**On "a thin film".** Treat the screen oxide as a plane of O atoms at $x=0$ on the Si surface, with areal density $n$ held constant. As⁺ ions of energy $E$ and fluence $\Phi$ arrive along the normal. The premises for a primary recoil, an O atom struck directly by an ion, are

$$d\sigma=C E^{-m}T^{-1-m}\,dT,\qquad R(T)=x_{\max}\left(\frac{T}{T_m}\right)^{2m},\qquad 0<m<1,$$

where $T$ is the recoil energy, $T_m$ its maximum and $R$ the length of a straight track.

**On the exponent.** An elastic collision with an atom at rest gives

$$T=T_m\cos^2\varphi,\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}E,$$

with $M_1$ and $M_2$ the masses of As and O and $\varphi$ the recoil angle from the inward normal. The final depth is therefore not $R$ but

$$x=R\cos\varphi=x_{\max}\left(\frac{T}{T_m}\right)^{2m+1/2}.$$

Depth rises with $T$, so "deeper than $x$" means "more energetic than $T_m(x/x_{\max})^{2/(4m+1)}$". Integrating $d\sigma$ from there to $T_m$ gives

$$N_P(x)=\frac{n\Phi\sigma_0}{m}\left[\left(\frac{x}{x_{\max}}\right)^{-q}-1\right],\qquad q=\frac{2m}{4m+1},\qquad \sigma_0=C E^{-m}T_m^{-m}.$$

This is proportional to $x^{-q}-x_{\max}^{-q}$. For $m=1/2$, used from here on, $q=1/3$.

**Numbers for the model.** The ions have $E=$ 50 keV and $\Phi=$ 10¹⁴ cm⁻². Masses of 74.92 amu and 16.00 amu give $T_m=$ 29.0 keV. Assumed parameters are $n=$ 2 × 10¹⁵ cm⁻², $\sigma_0=$ 2 × 10⁻⁴ nm² and $x_{\max}=$ 60 nm.

**WRONG ATTEMPT: how much oxygen is knocked deeper than 1 nm?** "The law holds at every depth, so all displaced oxygen obeys

$$N_{\text{all}}(x)=N_P(x)=2n\Phi\sigma_0\left[\left(\frac{x}{x_{\max}}\right)^{-1/3}-1\right],\qquad 0<x<x_{\max}.$$

The answer is 2.33 × 10¹² cm⁻²." This answer is wrong.

**The symptom.** As $x\to0$ the formula grows without bound. Yet a displaced atom must receive at least a threshold energy $U$, and direct hits give the film's oxygen a mean energy $n\Phi S$ per unit area, with

$$S=\int_0^{T_m}T\,d\sigma=2\sigma_0T_m.$$

Hence there are at most $n\Phi S/U$ displaced primaries per unit area, a finite number.

**The faulty line.** It is $N_{\text{all}}=N_P$ for all $0<x<x_{\max}$. It admits primaries with $T<U$, and it leaves out the cascade recoils, which are O atoms set moving by other recoils. A primary must have 1.89 keV to pass 1 nm, because $\cos\varphi=\sqrt{T/T_m}$ sends weak primaries off at a large angle to the normal. A cascade atom heading straight down needs 0.483 keV.

**The mended derivation.** Let the cascade recoils start isotropically and follow the same range law. Per film O atom and unit fluence, assume the spectrum $gS\,T^{-2}dT$ for $U\le T\le T_m$, with assumed $g=$ 0.36 and $U=$ 20 eV. Of the recoils with energy $T$, a fraction $\tfrac12(1-x/R)$ ends deeper than $x$ when $R>x$. With $u=x/x_{\max}$,

$$N_{\text{all}}=n\Phi\left[\int_{L_P}^{T_m}d\sigma+\frac{gS}{2}\int_{L_C}^{T_m}\left(1-\frac{uT_m}{T}\right)\frac{dT}{T^2}\right],$$

$$L_P=\max(T_mu^{2/3},U),\qquad L_C=\max(T_mu,U).$$

For $x\ge x_{\max}U/T_m=$ 0.0414 nm neither threshold cuts in, and

$$N_{\text{all}}=n\Phi\sigma_0\left[2\left(u^{-1/3}-1\right)+\frac{g(1-u)^2}{2u}\right].$$

At the other end, $x\to0$, the count stays finite:

$$N_{\text{all}}\to n\Phi\sigma_0\left[2\left(\sqrt{\frac{T_m}{U}}-1\right)+g\left(\frac{T_m}{U}-1\right)\right],$$

which is 2.38 × 10¹⁴ cm⁻².

**Where the cascade takes over.** Where neither threshold cuts in, put $v=u^{1/3}$. The ratio of cascade to primary recoils is

$$\frac{N_C}{N_P}=\frac g4(1-v)\left(v+1+\frac1v\right)^2.$$

Both $v$-dependent factors fall as $v$ rises towards 1, so the ratio equals 1 at a single depth in this range, here 2.73 nm. Cascade recoils are the majority on the shallow side, primaries on the deep side.

The cascade and primary curves cross at 2.73 nm, and at depths below 0.0414 nm the cascade count levels off while the primary count keeps rising towards the surface. Plotted against $x$ are the numbers of O atoms per unit area that end deeper than $x$, with the threshold $U$ included, for fixed $E=$ 50 keV, $\Phi=$ 10¹⁴ cm⁻², $n=$ 2 × 10¹⁵ cm⁻², $\sigma_0=$ 2 × 10⁻⁴ nm², $x_{\max}=$ 60 nm, $g=$ 0.36 and $U=$ 20 eV.

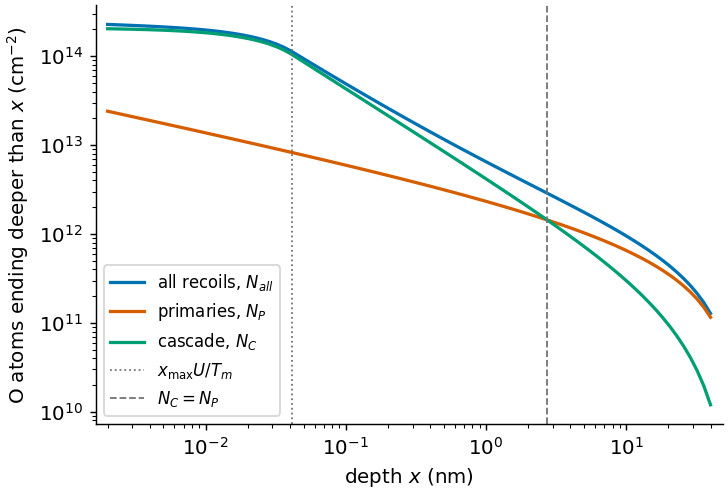

**Size of the error.** At 1 nm the mended count is 6.51 × 10¹² cm⁻², which is 2.79 times the wrong answer. The attempt missed 64.2 % of the oxygen that the model sends past this depth. The power law stands for what it counts: primary recoils, at depths from $x_{\max}(U/T_m)^{3/2}$ to $x_{\max}$.